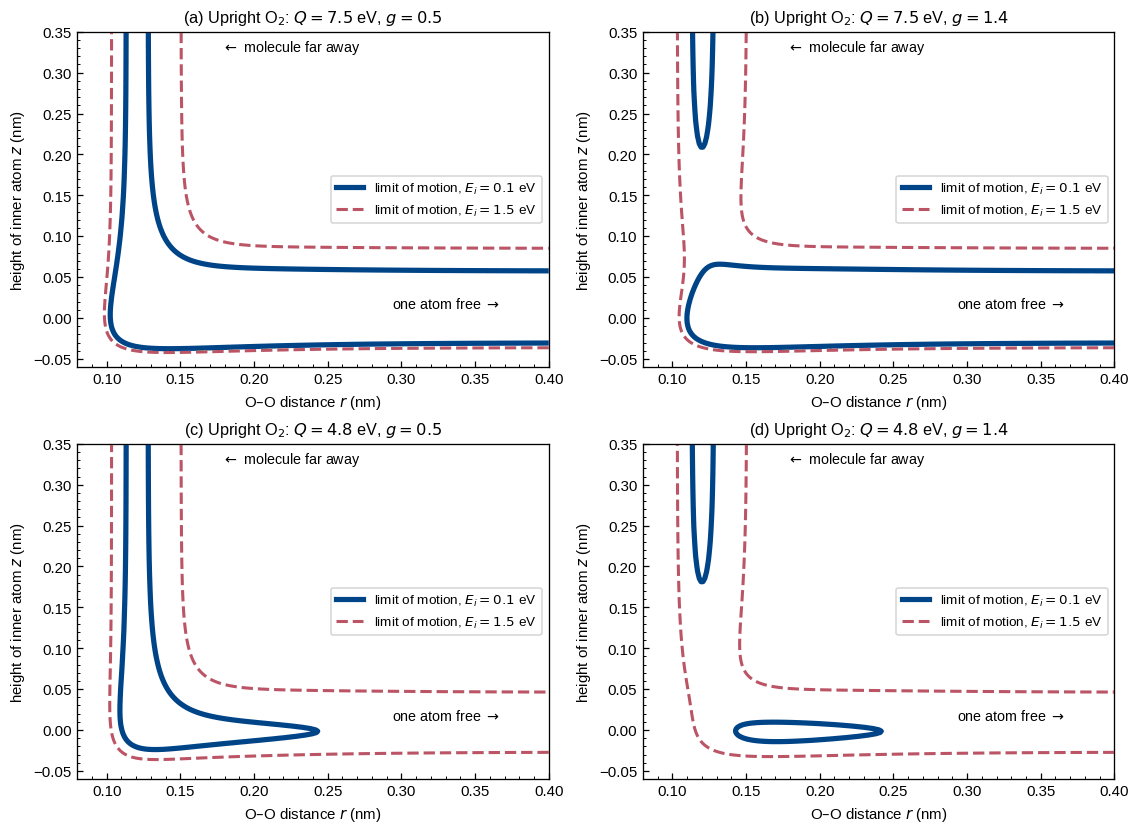

A reaction that releases energy may still be closed to a slow molecule. To see why, follow the solid blue curves from the top of each panel, where an O$_2$ molecule stands upright far above a rigid, flat model of an aluminium surface. To the lower right, the inner atom is bound to the surface and the outer one has left. On each curve the potential energy equals the total energy, so classical motion must stay in the region it encloses.

Two parameters differ between panels. $Q$ is the energy released when one atom binds to the surface; breaking the molecule costs $D=5.2$ eV. The number $g$ sets the strength of the antibonding repulsion between atom and surface. With $E_i$ the incident kinetic energy and 0.097 eV of vibration, the slow molecule has

$$E=-5.2+0.1+0.097\approx-5.00\ \text{eV},$$

measured from two free atoms at rest.

In (a) the blue region runs unbroken from entrance to exit. In (b) and (c) the route is cut, but in different places and for different reasons.

In (c) the region closes on the right, near $r=0.24$ nm. One bound and one free atom at rest have energy $-Q=-4.80$ eV, so the molecule is 0.20 eV short. This is a matter of end points: no tilt of the molecule and no detour can open the exit. Only more energy can, from $E_i\approx0.30$ eV upwards.

In (b) the exit is as wide as in (a), and ejection would release $Q-D=2.3$ eV. The cut now lies across the approach, between $z\approx0.07$ and $0.21$ nm. There the surface repels the molecule before the new bond is strong enough to pay for weakening the old one. The barrier is 0.59 eV high, while the molecule brings only 0.20 eV of motion and vibration. The 2.3 eV cannot help, because it is released only beyond the barrier.

Panel (d) has both cuts, and they leave an island. Inside it the slow molecule's energy would suffice, yet no classical path at that energy leads there from above while the molecule stays upright.

**The energy balance decides whether an exit exists; the potential along the way decides whether it can be reached.**

Even an unbroken region only permits a reaction. The dashed region in (c), for $E_i=1.5$ eV, is open from end to end, yet none of 240 computed trajectories with various initial tilts ejected an atom. In nearly all of them both atoms stayed on the surface, an outcome that this upright cut cannot show. Nor is (a) a portrait of real Al(111), where slow O$_2$ seldom sticks: its free entrance is a property of the chosen $g$.